# The Longuet-Higgins sign change beyond linear coupling

Two electronic states, written in a fixed orthonormal basis, depend on two dimensionless nuclear coordinates $x$ and $y$. Their Hamiltonian is taken to be real, symmetric and smooth:

$$H=\varepsilon\,\mathbb 1+Z\sigma_z+X\sigma_x=\begin{pmatrix}\varepsilon+Z&X\\X&\varepsilon-Z\end{pmatrix}.\tag{1}$$

The linear model sets $Z=gx$ and $X=hy$, with nonzero energies $g$ and $h$. In it, a real adiabatic state carried round a closed loop that avoids the origin returns multiplied by $(-1)^n$, where $n$ is the net number of counterclockwise turns about the origin. The comments below locate the assumption of linearity in this result and then drop it. The restriction to two states and to a real matrix is kept throughout.

### 1. At "tan θ = hy/gx": the tangent leaves a choice open

Define the gap $2R$ and the mixing angle $\theta$ by

$$w=Z+iX=Re^{i\theta},\qquad R\ge0.$$

The eigenvalues of (1) are $\varepsilon\pm R$, and for $R>0$ the eigenvectors are

$$|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.\tag{2}$$

The angles $\theta$ and $\theta+\pi$ have the same tangent, but replacing the first by the second turns $|+\rangle$ into $|-\rangle$. The angle must therefore be fixed by both $\cos\theta=Z/R$ and $\sin\theta=X/R$, and continued without jumps along the path. The mean potential $\varepsilon$ does not appear in (2). The intersections of the two surfaces are the zeros of $w$.

### 2. At "the state changes sign": no real convention removes it

A real normalized eigenvector of a nondegenerate level is fixed up to a sign. Once that sign is chosen at the starting point, continuity fixes it along the whole path. On a closed loop that avoids the zeros of $w$, the number $w$ returns to its initial value, so $\theta$ advances by $2\pi N$ with an integer $N$. The half angles in (2) then give

$$|\pm\rangle\;\longrightarrow\;(-1)^N|\pm\rangle.\tag{3}$$

Differentiating (2) gives $\partial_\theta|+\rangle=\tfrac12|-\rangle$. The non-adiabatic coupling vector and its loop integral are thus

$$\boldsymbol\tau=\langle-|\nabla|+\rangle=\tfrac12\nabla\theta=\frac{Z\nabla X-X\nabla Z}{2R^2},\qquad \oint\boldsymbol\tau\cdot d\mathbf l=\pi N.\tag{4}$$

### 3. At "θ advances by 2π": linearity enters here

Equations (2) to (4) hold for any smooth real $Z$ and $X$. They involve $N$, the number of turns that $w$ makes about zero, whereas the result is stated in terms of $n$, the number of turns that the nuclei make about the origin.

Linearity connects the two. The map $(x,y)\mapsto(gx,hy)$ is invertible, so it has a single zero. It stretches the axes and reverses the orientation if $gh<0$, which gives $N=n\,\operatorname{sgn}(gh)$. The sign therefore changes for odd $n$ and is restored for even $n$. From here on the axes are directed so that $g>0$ and $h>0$.

### 4. At "Z = gx, X = hy": the terms that come next

Let the system have a symmetry operation, called the mirror below, that keeps $x$, reverses $y$, and under which the two basis states have opposite parity. Then $x$ is a tuning mode, $y$ is a coupling mode, and

$$\sigma_zH(x,-y)\,\sigma_z=H(x,y).$$

This makes $Z$ even and $X$ odd in $y$. Through second order about the intersection,

$$Z=gx+ax^2+by^2,\qquad X=hy+cxy.\tag{5}$$

The coefficients $a$ and $b$ are each a quarter of the difference between the curvatures of the diagonal potentials $\varepsilon\pm Z$, along $x$ and $y$ respectively. The coefficient $c$ is the rate at which the coupling constant changes along $x$. Equation (5) defines the quadratic model.

Introduce scaled coordinates, which have the dimension of energy, and their polar form:

$$u=gx=\rho\cos\varphi,\qquad v=hy=\rho\sin\varphi.$$

A loop of constant $\rho$ is an ellipse in the $(x,y)$ plane with semi-axes $\rho/g$ and $\rho/h$. On it the linear model has the constant gap $2\rho$ and the angle $\theta=\varphi$. With the inverse energies

$$A=\frac a{g^2},\qquad B=\frac b{h^2},\qquad C=\frac c{gh},\qquad D=C-A,$$

equation (5) becomes $Z=u+Au^2+Bv^2$ and $X=v(1+Cu)$.

### 5. At "θ = φ": the first correction

Factoring out the linear part of $w$ gives

$$w=\rho e^{i\varphi}\,[1+\rho f(\varphi)],\qquad f=e^{-i\varphi}\left(A\cos^2\varphi+B\sin^2\varphi+iC\sin\varphi\cos\varphi\right).\tag{6}$$

Multiplying out,

$$\operatorname{Re}f=A\cos^3\varphi+(B+C)\sin^2\varphi\cos\varphi,\qquad \operatorname{Im}f=D\sin\varphi-(D+B)\sin^3\varphi.$$

The real and imaginary parts of $\ln w$ are $\ln R$ and $\theta$. Expanding $\ln(1+\rho f)$ to first order therefore yields

$$R=\rho\left[1+\rho\operatorname{Re}f+O(\rho^2)\right],\qquad \theta=\varphi+\rho\operatorname{Im}f+O(\rho^2).\tag{7}$$

By (4), the coupling along the ellipse, $\tau_\varphi=\tfrac12\,\partial\theta/\partial\varphi$, is

$$\tau_\varphi=\tfrac12\left[1+\rho\,q(\varphi)\right]+O(\rho^2),\qquad q=\cos\varphi\left[D-3(D+B)\sin^2\varphi\right].\tag{8}$$

The constant value $\tfrac12$ of the linear model acquires a modulation. There is also a radial coupling $\tfrac12\,\partial\theta/\partial\rho=\tfrac12\operatorname{Im}f+O(\rho)$, which is zero in the linear model.

The error of (7) can be bounded. The real part of the bracket in $f$ has magnitude at most $\max(|A|,|B|)$, and its imaginary part at most $|C|/2$. Hence

$$|f|\le M,\qquad M=\sqrt{\max(A^2,B^2)+C^2/4}.$$

For $|z|<1$, the terms of the series of $\ln(1+z)$ beyond the first sum to at most $|z|^2/[2(1-|z|)]$ in magnitude. For $\rho M<1$ it follows that

$$\left|\theta-\varphi-\rho\operatorname{Im}f\right|\le\frac{(\rho M)^2}{2(1-\rho M)}.\tag{9}$$

### 6. At "the loop integral is π": the correction integrates to zero

The function $q$ is the derivative of the periodic function $\operatorname{Im}f$, so its integral over a full turn vanishes. The first correction moves coupling from one part of the loop to another and leaves the total at $\pi$.

The same holds for the sum of all orders. Where $\rho M<1$, the factor $1+\rho f$ in (6) has a positive real part. Its argument stays between $-\pi/2$ and $\pi/2$ and is a single-valued function of position, so it contributes nothing to the advance of $\theta$ round a closed loop. Thus

$$N=n\quad\text{for any loop within }0<\rho<1/M.\tag{10}$$

Within this region the states and the coupling are corrected at first order in $\rho$, and the factor $(-1)^n$ is unchanged.

### 7. At "the intersection": the quadratic model has more than one

Being an integer that varies continuously with the loop, $N$ stays constant unless the loop is moved across a zero of $w$. Take $A$, $B$, $C$ and $D$ to be nonzero. The condition $X=0$ requires $v=0$ or $u=-1/C$, and inserting each into $Z=0$ gives the zeros below. The last column is the Jacobian

$$J=\frac{\partial(Z,X)}{\partial(u,v)}=(1+2Au)(1+Cu)-2BCv^2.$$

| Intersection | $u$ | $v$ | $J$ |
|---|---|---|---|
| origin | $0$ | $0$ | $1$ |
| axial | $-1/A$ | $0$ | $D/A$ |
| mirror pair, present if $D/B>0$ | $-1/C$ | $\pm\sqrt{D/(BC^2)}$ | $-2D/C$ |

The new intersections lie at the radii

$$\rho_{\rm a}=\frac1{|A|},\qquad \rho_{\rm p}=\frac{\sqrt{1+D/B}}{|C|}.\tag{11}$$

On a small enough circle round a zero with $J\ne0$, the linear part of $w$ exceeds the remainder in magnitude. The argument of comment 6 then applies, and one counterclockwise turn gives $N=\operatorname{sgn}J$. A general loop can be deformed, without crossing a zero, into such circles joined by paths whose contributions cancel. If it winds $n_k$ times round the $k$th zero,

$$N=\sum_kn_k\operatorname{sgn}J_k,\qquad (-1)^N=(-1)^{\sum_kn_k}.\tag{12}$$

This replaces the rule of the linear model. A loop that winds once round the origin and once round one member of the mirror pair, and round no other zero, returns both states with their original signs.

### 8. At "encircled": two points decide the sign on a symmetric loop

Take a simple loop that is its own mirror image, avoids the zeros of $w$, and crosses the axis $y=0$ at $x_1$ and $x_2$. On the axis $X=0$, so $\theta$ is a multiple of $\pi$ there. Along the upper half of the loop $\theta$ therefore advances by $m\pi$, where the integer $m$ is even if $Z$ has the same sign at both ends and odd otherwise.

The mirror replaces $w$ by its complex conjugate, which reverses $\theta$. The lower half is the mirror image of the upper half traversed backwards, so it adds another $m\pi$. Hence $N=m$ and

$$(-1)^N=\operatorname{sgn}\left[Z(x_1,0)\,Z(x_2,0)\right].\tag{13}$$

This step uses the mirror symmetry and no expansion. For an ellipse of constant $\rho$ in the quadratic model, the product in (13) is $\rho^2(A^2\rho^2-1)$. The sign change on these ellipses persists for $\rho<\rho_{\rm a}$ and is lost for $\rho>\rho_{\rm a}$, whatever the values of $b$ and $c$.

### 9. The size of the correction in a pyrazine-type model

Let the lower and upper surfaces stand for $S_1$ and $S_2$, with $x$ in the role of mode 6a and $y$ in the role of mode 10a. All parameters are assumed round values, and the results are those of this model, not measured properties of pyrazine.

The assumed linear constants are $g$ = 0.12 eV and $h$ = 0.20 eV. The assumed quadratic constants are $a$ = 0.003 eV, $b$ = 0.01 eV and $c$ = 0.01 eV. The mean potential is

$$\varepsilon=\tfrac12K_x(x-x_0)^2+\tfrac12K_yy^2,$$

with the assumed values $K_x$ = 0.07 eV, $K_y$ = 0.11 eV and $x_0$ = 3. These inputs give $A$ = 0.208 eV⁻¹, $B$ = 0.250 eV⁻¹, $C$ = 0.417 eV⁻¹, $D$ = 0.208 eV⁻¹ and $M$ = 0.325 eV⁻¹.

As the reference loop, take the ellipse through the minimum of $\varepsilon$. It has $\rho_0=gx_0$ = 0.360 eV and a semi-axis of 1.80 along $y$. The expansion parameter is $\rho_0M$ = 0.117, which is below 1, so (9) and (10) apply.

As a function of $\sin\varphi$, $\operatorname{Im}f$ has stationary values of magnitude $\tfrac23D\sqrt{D/[3(D+B)]}$. For these parameters that is less than the end-point magnitude $B$. The first-order shift of the angle is therefore largest in magnitude at $\varphi=\pm\pi/2$. At $\varphi=\pi/2$ it is $-B\rho_0$, and the unexpanded form (6) gives $-\arctan(B\rho_0)$.

As a function of $\cos\varphi$, $q$ is stationary at $\cos\varphi=\pm\cos\varphi_*$, where

$$\cos\varphi_*=\frac13\sqrt{\frac{2D+3B}{D+B}},\qquad q(\varphi_*)=-\frac29\,\frac{(2D+3B)^{3/2}}{(D+B)^{1/2}}.$$

Here $\varphi_*$ = 1.01 rad. The magnitude of $q(\varphi_*)$ exceeds the end-point magnitude $D$, so it sets the largest first-order change of the coupling.

| Change from the linear model on the reference loop | First order, (7) and (8) | Unexpanded, (4) and (6) |
|---|---|---|
| angle $\theta$ at $\varphi=\pi/2$ | −0.0900 rad | −0.0898 rad |
| gap at $\varphi=\pi/4$ | 11.1 % | 11.1 % |
| coupling $\tau_\varphi$ at $\varphi_*$ | −14.9 % | −13.7 % |
| loop integral of the coupling | 0 | 0 |

By (9), the first-order angle is in error by at most 0.00777 rad anywhere on this loop. At $\varphi=\pi/2$, each corrected state contains the other state of the linear model with the weight $\sin^2[(\theta-\varphi)/2]$ = 0.201 %.

### 10. How far the loop must grow before the sign is lost

Equation (10) guarantees the linear rule for loops of any shape within $\rho<1/M$, which is 3.07 eV. The mirror pair lies at $x$ = −20, $y$ = ±11.0, where $\rho_{\rm p}$ = 3.25 eV. The axial intersection lies at $x$ = −40, where $\rho_{\rm a}$ = 4.80 eV. At a zero of $w$ both surfaces have the energy $\varepsilon$, which puts these points 24.8 eV and 64.4 eV, respectively, above the intersection at the origin.

Since $A$, $C$ and $D$ are positive, $J$ is positive at the axial intersection and negative at both members of the pair. For one counterclockwise turn on an ellipse, (12) gives:

| Ellipse | Intersections enclosed | $N$ | Factor on each state |
|---|---|---|---|
| $0<\rho<\rho_{\rm p}$ | 1 | $1$ | $-1$ |
| $\rho_{\rm p}<\rho<\rho_{\rm a}$ | 3 | $-1$ | $-1$ |
| $\rho>\rho_{\rm a}$ | 4 | $0$ | $+1$ |

The last column agrees with (13). The reference loop must be enlarged by a factor of 9.03 before $N$ changes, and by a factor of 13.3 before the sign change disappears.

The mixing angle $\theta$, continued without jumps, is plotted against $\varphi$ for one ellipse from each row of the table, with the parameters of comment 9. On the reference loop, $\rho_0$ = 0.360 eV, it stays close to the line $\theta=\varphi$ of the linear model and ends at $2\pi$, whereas at $\rho$ = 4.02 eV it turns back and ends at $-2\pi$, so the states change sign on both loops. At $\rho$ = 7.20 eV the angle returns to zero, and the states keep their signs.

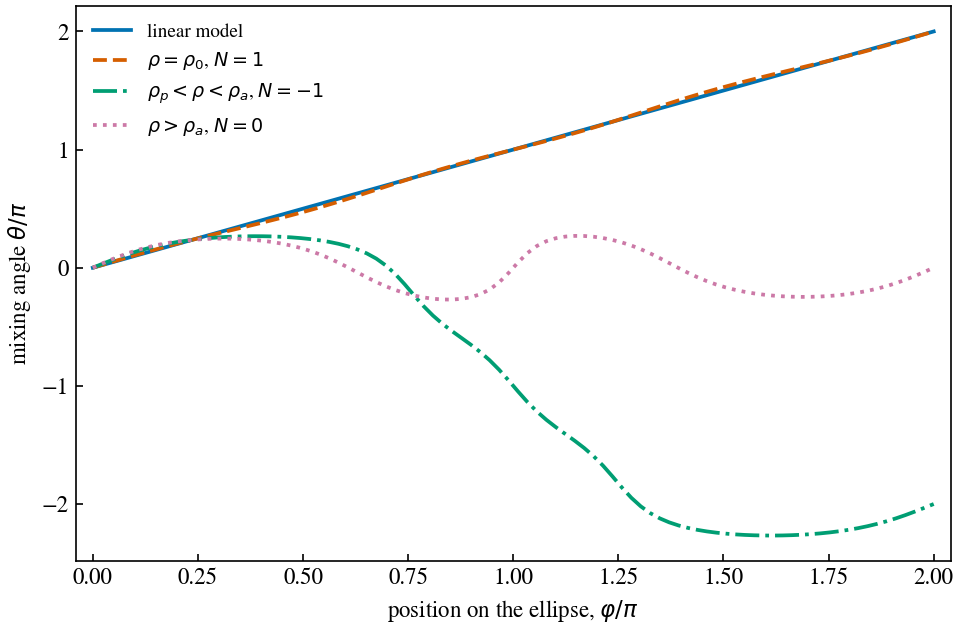

### 11. At "through second order": what the distant intersection rests on

The axial intersection depends on the premise that $Z$ ends at second order. Add a term $\kappa x^3$, which the mirror allows, so that

$$Z(x,0)=x\,(g+ax+\kappa x^2).$$

The bracket has no real zero if $\kappa>a^2/(4g)$, which is 0.0187 meV in the model. At this threshold the cubic term at $x_0$ is 1.88 % of the quadratic term $ax_0^2$. Above the threshold $Z(x,0)$ has the sign of $x$, and (13) gives a sign change on every ellipse of constant $\rho$ that avoids the zeros of $w$.

On the reference loop the conclusion is the same for every $\kappa\ge0$. Because $cx_0<h$, the element $X$ vanishes on that loop at the two axis crossings and nowhere else. Because $ax_0<g$, the element $Z$ is positive at $x_0$ and negative at $-x_0$. The loop therefore meets no intersection, and by (13) both adiabatic states return with the factor $-1$.